# When does heat matter to a borrowed absorption?

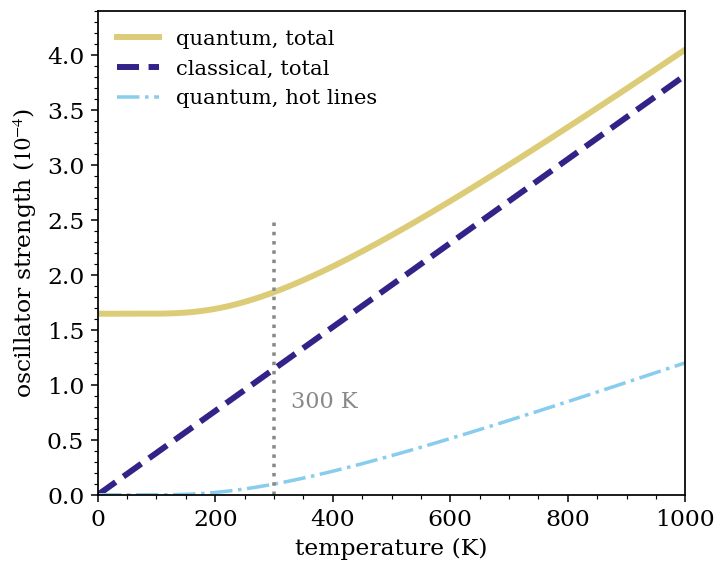

## Exercise

Benzene's lowest singlet absorption is forbidden in the regular hexagon. An in-plane ring-bending vibration gives it strength: the transition moment is proportional to the bending coordinate $Q$, so the oscillator strength follows the thermal average $\langle Q^2\rangle$.

The curves come from a model of the six π electrons with one pair of harmonic bends. "Classical" nuclei have no zero-point motion. "Hot lines" are those in which the bend loses a quantum during absorption; in the other lines it gains one.

1. Find the wavenumber of the bend from the figure.
2. Allow an error of 10% in the total strength. Up to what temperature can you ignore heat altogether? From what temperature can you treat the nuclei classically?
3. At 1000 K, what fraction of the strength added by heat lies in the hot lines? Where is the rest?

## Solution

**1. The wavenumber.** In mass-weighted coordinates, classical motion gives $\langle Q^2\rangle=k_BT/\omega^2$, while zero-point motion gives $\hbar/2\omega$. They are equal when $k_BT=\hbar\omega/2$.

Extend the flat part of the yellow curve to the right until it meets the dashed line. The meeting point is near 430 K, so $\hbar\omega/k_B\approx860$ K. Dividing by 1.44 K per cm⁻¹ gives about 600 cm⁻¹. The height of the plateau isn't needed, only where the dashed line reaches it.

**2. The two limits.** The yellow curve stands 10% above its plateau near 280 K. Below that, zero-point motion alone is good enough.

The dashed line comes within 10% of the yellow curve only near 750 K, where the readings are about 2.85 and 3.15. Between these temperatures you need the full quantum average. Room temperature lies close to the cold limit: at the dotted line, heat adds only about 12% to the plateau, whereas classical nuclei would miss more than a third of the total.

The model's absolute strength is several times too small for real benzene, but a common scale factor cancels from all these comparisons.

**3. The hot lines.** Take the rise of the yellow curve from its plateau to the right edge, and compare it with the height of the light-blue curve there. The rise is twice that height, so the hot lines hold half of the added strength.

The other half is in the lines that already exist in the cold. With a mean of $\bar n$ quanta in the bend, lines that remove a quantum have weight $\bar n$, and lines that add one have weight $\bar n+1$. Heat therefore adds $\bar n$ to each group. An estimate of warming based on the hot lines alone would find only half the gain, at any temperature on the plot.